# The modified Redfield rate between eigenstates

## Splitting the coupling

**Student:** I want the rate at which a particle passes between two eigenstates of a small system, but I am not willing to expand in the whole of its coupling to the phonons. What can be done?

**Lecturer:** Keep to all orders the part of the coupling that shifts the energies of the eigenstates, and expand to second order in the part that connects them. The result is the modified Redfield rate. Set $\hbar=1$ and $\beta=1/k_BT$, and let dots denote time derivatives. The first premise is a particle on a finite set of sites $n$, coupled linearly to harmonic modes $j$:

$$H=\sum_{m,n}h_{mn}|m\rangle\langle n|+H_B+\sum_n|n\rangle\langle n|\,u_n,$$

$$H_B=\sum_j\omega_jB_j^\dagger B_j,\qquad u_n=\sum_j\gamma_{nj}(B_j+B_j^\dagger).$$

The $B_j$ are boson annihilation operators, the matrix $h$ is real and symmetric, and the couplings $\gamma_{nj}$ are real.

**Student:** That coupling is diagonal already. Which part of it connects anything?

**Lecturer:** It is diagonal in the sites. The eigenstates of $h$ are $|a\rangle=\sum_n\psi_{na}|n\rangle$, with energies $E_a$ and amplitudes that we choose real. In that basis the coupling has the elements

$$u_{ab}=u_{ba}=\sum_j\gamma_j^{ab}(B_j+B_j^\dagger),\qquad \gamma_j^{ab}=\sum_n\psi_{na}\psi_{nb}\gamma_{nj}.$$

We write $H=H_0+V$ with

$$H_0=\sum_a|a\rangle\langle a|\,H_a,\qquad H_a=E_a+H_B+u_{aa},\qquad V=\sum_{a\ne b}|a\rangle\langle b|\,u_{ab}.\tag{1}$$

The operator $H_a$ governs the bath while the particle is in $|a\rangle$. The second premise is that $V$ is kept to second order.

**Student:** Both parts come from the same $u_n$. How can one be small when the other is not?

**Lecturer:** Their weights differ. Take two sites with detuning $\delta$ and hopping element $h_{12}$. To first order in $h_{12}/\delta$, each eigenstate has weight one on its own site, while the products $\psi_{na}\psi_{nb}$ for $a\ne b$ have magnitude $|h_{12}/\delta|$. Detuning therefore makes $V$ small without weakening $u_{aa}$.

## Three bath functions

**Lecturer:** Let $N(\omega)=1/(e^{\beta\omega}-1)$ and $N_j=N(\omega_j)$. Under $H_B$ we have $B_j(t)=B_je^{-i\omega_jt}$, and in its thermal state $\langle B_j^\dagger B_j\rangle=N_j$. The correlation functions of the couplings are then

$$C_{abcd}(t)=\langle u_{ab}(t)u_{cd}(0)\rangle=\sum_j\gamma_j^{ab}\gamma_j^{cd}\left[(N_j+1)e^{-i\omega_jt}+N_je^{i\omega_jt}\right].\tag{2}$$

Define the reorganization energies and the line-shape functions by

$$\lambda_{abcd}=\sum_j\frac{\gamma_j^{ab}\gamma_j^{cd}}{\omega_j},\qquad g_{abcd}(t)=\int_0^t dt_1\int_0^{t_1}dt_2\,C_{abcd}(t_2).$$

Thus $\ddot g_{abcd}=C_{abcd}$ and $g_{abcd}(0)=\dot g_{abcd}(0)=0$. Integrating (2) twice gives

$$g_{abcd}(t)=G_{abcd}(t)-i\lambda_{abcd}t,\qquad G_{abcd}(t)=\sum_j\frac{\gamma_j^{ab}\gamma_j^{cd}}{\omega_j^2}\,\phi_j(t),\tag{3}$$

$$\phi_j(t)=(N_j+1)(1-e^{-i\omega_jt})+N_j(1-e^{i\omega_jt}).$$

The term linear in $t$ cancels the initial slope $\dot\phi_j(0)=i\omega_j$. All these quantities are unchanged when we exchange the indices within a pair, or exchange the two pairs.

## The rate as a correlation function

**Student:** If $u_{aa}$ is strong, it displaces the oscillators. Why should I start them in the thermal state of $H_B$?

**Lecturer:** You should not; that state served to define (2). The third premise is that at time zero the particle is in $|a\rangle$ and the bath is in equilibrium with it:

$$\rho_a=e^{-\beta H_a}/Z_a,\qquad Z_a=\mathrm{Tr}\,e^{-\beta H_a}.$$

Traces run over the bath. For $b\ne a$ the amplitude to reach $|b\rangle$ at time $\tau$ has no zeroth-order term. Its first-order term is the bath operator

$$\mathcal A=-i\int_0^\tau dt_1\,e^{-iH_b(\tau-t_1)}\,u_{ba}\,e^{-iH_at_1}.$$

To second order the probability is $P_b=\mathrm{Tr}(\rho_a\mathcal A^\dagger\mathcal A)$. Since $\rho_a$ commutes with $H_a$, the cyclic property of the trace leaves an integrand that depends on the difference of the two times:

$$P_b(\tau)=\int_0^\tau dt_1\int_0^\tau dt_2\,K_{ba}(t_2-t_1),$$

$$K_{ba}(t)=\mathrm{Tr}\left[\rho_a\,e^{iH_at}\,u_{ab}\,e^{-iH_bt}\,u_{ba}\right].\tag{4}$$

The same two properties give $K_{ba}(-t)=K_{ba}(t)^*$. Differentiating with respect to the upper limits, we find $dP_b/d\tau=2\,\mathrm{Re}\int_0^\tau K_{ba}(t)\,dt$.

**Student:** That depends on $\tau$, so it is not yet a rate constant.

**Lecturer:** We need a fourth premise: there is a window of times long compared with the decay of $K_{ba}$ and short compared with the lifetime of $|a\rangle$. In that window we extend the upper limit to infinity:

$$k_{b\leftarrow a}=2\,\mathrm{Re}\int_0^\infty K_{ba}(t)\,dt=\int_{-\infty}^{\infty}K_{ba}(t)\,dt.\tag{5}$$

This rate cannot be negative, because it is the limiting slope of $P_b$, which is non-negative at every $\tau$.

## Evaluating the trace

**Lecturer:** First complete the square in $H_a$. Put $B_j=\tilde B_j-\gamma_j^{aa}/\omega_j$, which preserves the commutation relations, and let a tilde mark any operator built from $\tilde B_j$ in place of $B_j$. Substitution gives

$$H_a=\varepsilon_a+\tilde H_B,\qquad \varepsilon_a=E_a-\lambda_{aaaa},\qquad u_{cd}=\tilde u_{cd}-2\lambda_{cdaa}.\tag{6}$$

We call $\varepsilon_a$ the relaxed energy. By (6), $\rho_a$ is the thermal state of $\tilde H_B$. From now on operators evolve with $H_a$, and $\langle\dots\rangle_a$ is the average in $\rho_a$, so the $\tilde u_{cd}$ have zero mean and the correlation functions (2).

Next, (1) and (6) give $H_b=H_a-\Omega+w$, where

$$w=\tilde u_{bb}-\tilde u_{aa},\qquad \Omega=E_a-E_b-2(\lambda_{aaaa}-\lambda_{aabb}).$$

The operator $U(t)=e^{iH_at}e^{-i(H_a+w)t}$ obeys $\dot U=-iw(t)U$ with $U(0)=1$. For $t>0$ it is therefore

$$U(t)=\mathcal T\exp\left[-i\int_0^t w(t')\,dt'\right],$$

where $\mathcal T$ puts later times to the left. Inserting $e^{-iH_at}e^{iH_at}$ after $u_{ab}$ in (4) gives

$$K_{ba}(t)=e^{i\Omega t}\,\langle u_{ab}(t)\,U(t)\,u_{ba}(0)\rangle_a.\tag{7}$$

**Student:** Why not factor that into $\langle u_{ab}(t)u_{ba}(0)\rangle_a\langle U(t)\rangle_a$?

**Lecturer:** Because $u_{ab}$ and $w$ contain the same modes and are correlated. To keep the correlation, move the two outer operators into exponents:

$$M(p,q)=\langle e^{p\,u_{ab}(t)}\,U(t)\,e^{q\,u_{ba}(0)}\rangle_a.$$

The average in (7) is $\partial_p\partial_qM$ at $p=q=0$. The three factors already stand in time order, with $t$ on the left and $0$ on the right. Taking out the constant shift in (6), we have

$$M=e^{-2(p+q)\lambda_{baaa}}\langle\mathcal Te^X\rangle_a,\qquad X=p\,\tilde u_{ab}(t)+q\,\tilde u_{ba}(0)-i\int_0^t w(t')\,dt'.$$

**Student:** If you now cut off a cumulant expansion, you have given up your promise of all orders.

**Lecturer:** Nothing is cut off. The operator $X$ is linear in the boson operators and $\rho_a$ is a thermal state of harmonic modes, so Wick's theorem applies. Odd moments vanish, and the time-ordered moment of order $2m$ is a sum of $(2m)!/(2^m m!)$ equal pairings. Hence

$$\langle\mathcal Te^X\rangle_a=\sum_{m=0}^\infty\frac{\langle\mathcal TX^2\rangle_a^m}{2^m\,m!}=\exp\left[\tfrac12\langle\mathcal TX^2\rangle_a\right].$$

The exponent contains three kinds of term. The outer operators, paired among themselves, give

$$\tfrac12(p^2+q^2)\,C_{baab}(0)+pq\,\ddot g_{baab}(t).$$

An outer operator paired with $w$ gives

$$-ip\int_0^t\langle\tilde u_{ab}(t)w(t')\rangle_a\,dt'-iq\int_0^t\langle w(t')\tilde u_{ba}(0)\rangle_a\,dt'=i(p+q)\left[\dot g_{baaa}-\dot g_{babb}\right].$$

Here both integrands are $C_{babb}-C_{baaa}$, at the arguments $t-t'$ and $t'$ respectively, so the two integrals are equal. Finally, $w$ paired with itself has two equal time orderings, which cancel the factor $\tfrac12$:

$$-\int_0^t dt'\int_0^{t'}dt''\,\langle w(t')w(t'')\rangle_a=-g_{aaaa}-g_{bbbb}+2g_{aabb}.$$

The shift $-2(p+q)\lambda_{baaa}$ equals $i(p+q)\cdot2i\lambda_{baaa}$, so it joins the terms linear in $p+q$. Define

$$D_{ba}(t)=\dot g_{baaa}(t)-\dot g_{babb}(t)+2i\lambda_{baaa}.$$

Then

$$\ln M=\tfrac12(p^2+q^2)C_{baab}(0)+pq\,\ddot g_{baab}+i(p+q)D_{ba}-g_{aaaa}-g_{bbbb}+2g_{aabb}.$$

The mixed derivative of $M$ at the origin is $M(0,0)$ times $\ddot g_{baab}+(iD_{ba})^2$. Putting this into (7) and (5) gives the modified Redfield rate:

$$\boxed{\begin{aligned}k_{b\leftarrow a}=2\,\mathrm{Re}\int_0^\infty dt\;&\exp\big[i(E_a-E_b)t-g_{aaaa}(t)-g_{bbbb}(t)+2g_{aabb}(t)-2i(\lambda_{aaaa}-\lambda_{aabb})t\big]\\&\times\Big\{\ddot g_{baab}(t)-\big[\dot g_{baaa}(t)-\dot g_{babb}(t)+2i\lambda_{baaa}\big]^2\Big\}\end{aligned}}\tag{8}$$

**Student:** The term $2i\lambda_{baaa}$ has no partner with $b$ in place of $a$. Have you lost one?

**Lecturer:** Test it at $t=0$, where the integrand of (8) is $C_{baab}(0)+4\lambda_{baaa}^2$. By (4) this must be $\langle u_{ab}^2\rangle_a$, the variance plus the squared mean. The variance is $C_{baab}(0)$, and by (6) the mean is $-2\lambda_{baaa}$, so the two agree. The asymmetry records that the bath started in equilibrium with $|a\rangle$.

## Convergence and detailed balance

**Student:** With finitely many modes the integrand recurs forever. What makes the integral converge?

**Lecturer:** Rewrite it with (3). The terms linear in $t$ in the exponent add up to $it$ times

$$E_a-E_b+(\lambda_{aaaa}+\lambda_{bbbb}-2\lambda_{aabb})-2(\lambda_{aaaa}-\lambda_{aabb})=\varepsilon_a-\varepsilon_b.$$

With $\Delta=\varepsilon_a-\varepsilon_b$ and $W=G_{aaaa}+G_{bbbb}-2G_{aabb}$, we obtain

$$K_{ba}=e^{i\Delta t-W}\left[\ddot G_{baab}-D_{ba}^2\right],\qquad D_{ba}=\dot G_{baaa}-\dot G_{babb}+i(\lambda_{baaa}+\lambda_{babb}).\tag{9}$$

Because $\phi_j(-t)=\phi_j(t)^*$, this expression obeys $K_{ba}(-t)=K_{ba}(t)^*$ and so holds for negative times too. Moreover,

$$\mathrm{Re}\,W=\sum_j\frac{(\gamma_j^{aa}-\gamma_j^{bb})^2}{\omega_j^2}(2N_j+1)(1-\cos\omega_jt)\ge0.$$

The fifth premise is that the modes form a continuum in which each $C_{abcd}$ is bounded and absolutely integrable, and $\mathrm{Re}\,W$ grows linearly at long times. Then the $\dot G$ and $D_{ba}$ are bounded, and $K_{ba}$ decays exponentially.

**Student:** The forward and backward rates start from different bath states. Why should they obey detailed balance?

**Lecturer:** Because $(N_j+1)e^{-\beta\omega_j}=N_j$. The substitution $t\to-t-i\beta$ therefore exchanges the two exponential terms of $\phi_j$, and $\phi_j(-t-i\beta)=\phi_j(t)$. Under it each $G$ and $\ddot G$ is unchanged, while each $\dot G$ changes sign.

Now also exchange $a$ and $b$ in (9). This leaves $W$, $\ddot G_{baab}$ and $\lambda_{baaa}+\lambda_{babb}$ unchanged, and reverses the signs of $\Delta$ and $\dot G_{baaa}-\dot G_{babb}$. The two sign changes in $D$ cancel, so $D_{ab}(-t-i\beta)=D_{ba}(t)$. The phase factor becomes $e^{-i\Delta(-t-i\beta)}=e^{-\beta\Delta}e^{i\Delta t}$, and thus

$$K_{ab}(-t-i\beta)=e^{-\beta\Delta}K_{ba}(t).$$

Add to the fifth premise that $K_{ab}$ is analytic in the strip $-\beta\le\mathrm{Im}\,t\le0$ and vanishes at its two ends. Cauchy's theorem then lets us move the contour in (5) down by $i\beta$. After reversing $t$ we have

$$k_{a\leftarrow b}=\int_{-\infty}^\infty K_{ab}(-t-i\beta)\,dt=e^{-\beta(\varepsilon_a-\varepsilon_b)}\,k_{b\leftarrow a}.\tag{10}$$

**Student:** I expected $E_a-E_b$ there.

**Lecturer:** By (6), $Z_a=e^{-\beta\varepsilon_a}\,\mathrm{Tr}\,e^{-\beta H_B}$. The thermal state of $H_0$ therefore gives $|a\rangle$ a weight proportional to $e^{-\beta\varepsilon_a}$, which includes the energy released when the oscillators relax. If we further assume that the bath returns to equilibrium between transfers, the populations obey

$$\dot P_a=\sum_{b\ne a}\left(k_{a\leftarrow b}P_b-k_{b\leftarrow a}P_a\right).$$

By (10), each term of the sum vanishes for $P_a\propto e^{-\beta\varepsilon_a}$, so these weights are stationary.

## The Redfield limit

**Student:** Can I recover the ordinary Redfield rate, which is of second order in the whole coupling?

**Lecturer:** Multiply $\gamma_j^{aa}$ and $\gamma_j^{bb}$ by a factor $s$, hold $\gamma_j^{ab}$ fixed, and let $s\to0$. Then $W\propto s^2$, $D_{ba}\propto s$ and $\Delta\to E_a-E_b$. The first term of (9) is bounded by $|C_{baab}|$, so dominated convergence lets us take its limit inside the integral.

**Student:** The second term worries me. It is of order $s^2$, but it lasts for a time of order $s^{-2}$.

**Lecturer:** That is why we need $E_a\ne E_b$. Write $D$ for $D_{ba}$ and integrate by parts:

$$\int_0^\infty e^{i\Delta t-W}D^2\,dt=\frac{i}{\Delta}\left[D(0)^2+\int_0^\infty e^{i\Delta t-W}\left(2D\dot D-D^2\dot W\right)dt\right].$$

The boundary term is of order $s^2$. So is the integral containing $D\dot D$, since $D$ is bounded and $\dot D$ is a difference of integrable correlation functions. The last term is of order $s^4$ and lasts for a time of order $s^{-2}$, so it contributes at most at order $s^2$. With $\Delta$ staying away from zero, the whole expression vanishes in the limit.

Introduce the spectral density $J_{abcd}(\omega)=\sum_j\gamma_j^{ab}\gamma_j^{cd}\,\delta(\omega-\omega_j)$. For $\omega=E_a-E_b>0$, inserting (2) in what remains gives

$$k^{\mathrm R}_{b\leftarrow a}=\int_{-\infty}^\infty e^{i\omega t}C_{baab}(t)\,dt=2\pi J_{baab}(\omega)\left[N(\omega)+1\right].\tag{11}$$

This is the Redfield rate, the golden rule for the emission of one phonon. The upward rate has $N$ in place of $N+1$.

**Student:** So (8) rests on linear coupling to harmonic modes with real amplitudes, second order in $V$, a bath relaxed in the initial state, a separation of time scales, and a continuum that makes the integrand decay.

**Lecturer:** Yes. Equation (10) uses analyticity in the strip as well, and the limit (11) uses a nonzero gap.

## A detuned chain of three silicon nanocrystals

**Lecturer:** Model three Si nanocrystals in a row by one electron level each, with the first level as the zero of energy. Assume that the second and third levels lie at 60 meV and 140 meV, that $h_{12}=h_{23}$ is 10 meV, and that $h_{13}=0$. Assume that each nanocrystal has its own independent bath, with the same spectral density

$$J(\omega)=\eta\,\omega\,e^{-\omega/\omega_c},\qquad \eta=\lambda/\omega_c,$$

and an assumed reorganization energy $\lambda=\int_0^\infty J(\omega)\,d\omega/\omega$ of 30 meV. We assume that the cutoff is $\omega_c=k_B\Theta_D$, where the Debye temperature $\Theta_D$ of bulk Si is 645 K (compiled value, Råsander 2015). Then $\omega_c$ is 55.6 meV and $\eta$ is 0.540. We work at $T=\Theta_D/2$, or 322.5 K, so that $\beta\omega_c=2$. The results below belong to this model.

Since the baths are independent and alike, each four-index bath function is the single-site function times

$$S_{abcd}=\sum_n\psi_{na}\psi_{nb}\psi_{nc}\psi_{nd}.$$

In particular $W=A\,G$, where $A=S_{aaaa}+S_{bbbb}-2S_{aabb}$ and $G$ is the single-site function.

**Student:** You still have to show that this bath satisfies the fifth premise.

**Lecturer:** In (3), expand $N(\omega)=\sum_{m\ge1}e^{-m\beta\omega}$ and use the Frullani integral

$$\int_0^\infty e^{-z\omega}\left(1-e^{\mp i\omega t}\right)\frac{d\omega}{\omega}=\ln\left(1\pm\frac{it}{z}\right),\qquad z>0.$$

With $y=t/\beta$ and $\beta\omega_c=2$, this gives

$$G=\eta\left[\ln(1+2iy)+\sum_{m=1}^\infty\ln\left(1+\frac{y^2}{(m+\frac12)^2}\right)\right]=\eta\ln\frac{\cosh\pi y}{1-2iy}.$$

The last step uses the product $\cosh\pi y=\prod_{m\ge0}\left[1+y^2/(m+\frac12)^2\right]$, whose first factor is $1+4y^2$. The derivatives are

$$\dot G=\frac{\eta}{\beta}\left[\pi\tanh\pi y+\frac{2i}{1-2iy}\right],\qquad \ddot G=\frac{\eta}{\beta^2}\left[\frac{\pi^2}{\cosh^2\pi y}-\frac{4}{(1-2iy)^2}\right].$$

Thus $\ddot G$ falls as $y^{-2}$ and is integrable, and $\mathrm{Re}\,W$ grows with the limiting slope $\Gamma=\pi\eta A/\beta$ throughout the strip. The one zero of $\cosh\pi y$ in the strip, at $y=-i/2$, is cancelled by the denominator, so $G$ is analytic there.

Diagonalizing $h$ and numbering the eigenstates upward, we find:

| State $a$ | $E_a$ (meV) | $\lambda_{aaaa}$ (meV) | $\varepsilon_a$ (meV) | Stationary $P_a$ |
|---|---|---|---|---|
| 1 | -1.64 | 28.46 | -30.10 | 0.901 |
| 2 | 60.40 | 27.59 | 32.80 | 0.0937 |
| 3 | 141.24 | 29.10 | 112.14 | 0.00539 |

Now integrate (8), in the form (9), separately for each direction, and restore $\hbar$. The last column comes from (11).

| $a\to b$ | $A$ | $S_{baab}$ | $k_{b\leftarrow a}$ (ps⁻¹) | $k_{a\leftarrow b}$ (ps⁻¹) | $k^{\mathrm R}_{b\leftarrow a}$ (ps⁻¹) |
|---|---|---|---|---|---|
| 2 → 1 | 1.77 | 0.0507 | 6.39 | 0.664 | 5.95 |
| 3 → 2 | 1.83 | 0.0295 | 4.85 | 0.279 | 3.03 |
| 3 → 1 | 1.92 | 6.01 × 10⁻⁴ | 0.0604 | 3.61 × 10⁻⁴ | 0.0340 |

**Student:** Do these numbers leave room for the time window you assumed?

**Lecturer:** The longest of the three decay times $1/\Gamma$ is 7.90 fs. The shortest lifetime, the inverse of the largest total rate out of a state, is 150 fs, more than ten times longer. The detuning also keeps every off-diagonal weight $S_{baab}$ below a tenth of every diagonal weight $S_{aaaa}$.

**Student:** And what did keeping the diagonal coupling change?

**Lecturer:** It changed both the balance and the speed. For states 3 and 2, the ratio of the downward to the upward integral is 17.37. The factor $e^{\beta(\varepsilon_3-\varepsilon_2)}$ required by (10) is 17.37, whereas the Redfield rates stand in the ratio $e^{\beta(E_3-E_2)}$, which is 18.34. All three downward rates of this model exceed their Redfield values, by a factor of 1.07 for 2 → 1, 1.60 for 3 → 2 and 1.77 for 3 → 1.

The plot below shows the real part of the integrand (9) for both directions between states 3 and 2, together with the downward Redfield integrand of (11), for $\lambda$ = 30 meV and $T$ = 322.5 K; each rate is twice the signed area under its curve. The downward curve starts above the Redfield one by $4\lambda_{2333}^2$, the squared mean of the coupling in the relaxed bath. The upward curve starts at almost the same height but swings negative, and this cancellation leaves an area smaller than the downward one by the factor 17.37 that (10) requires.

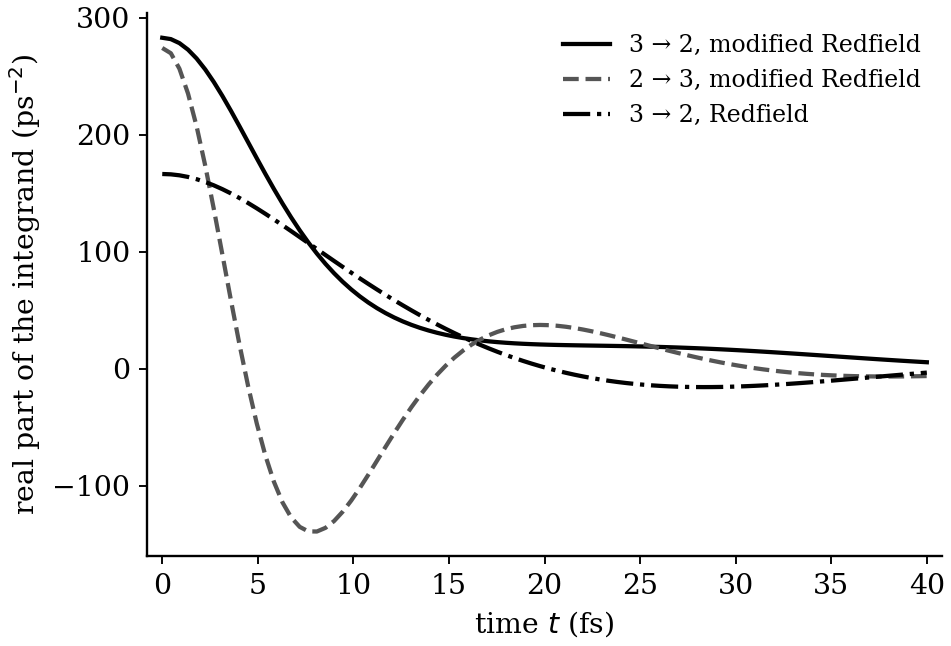

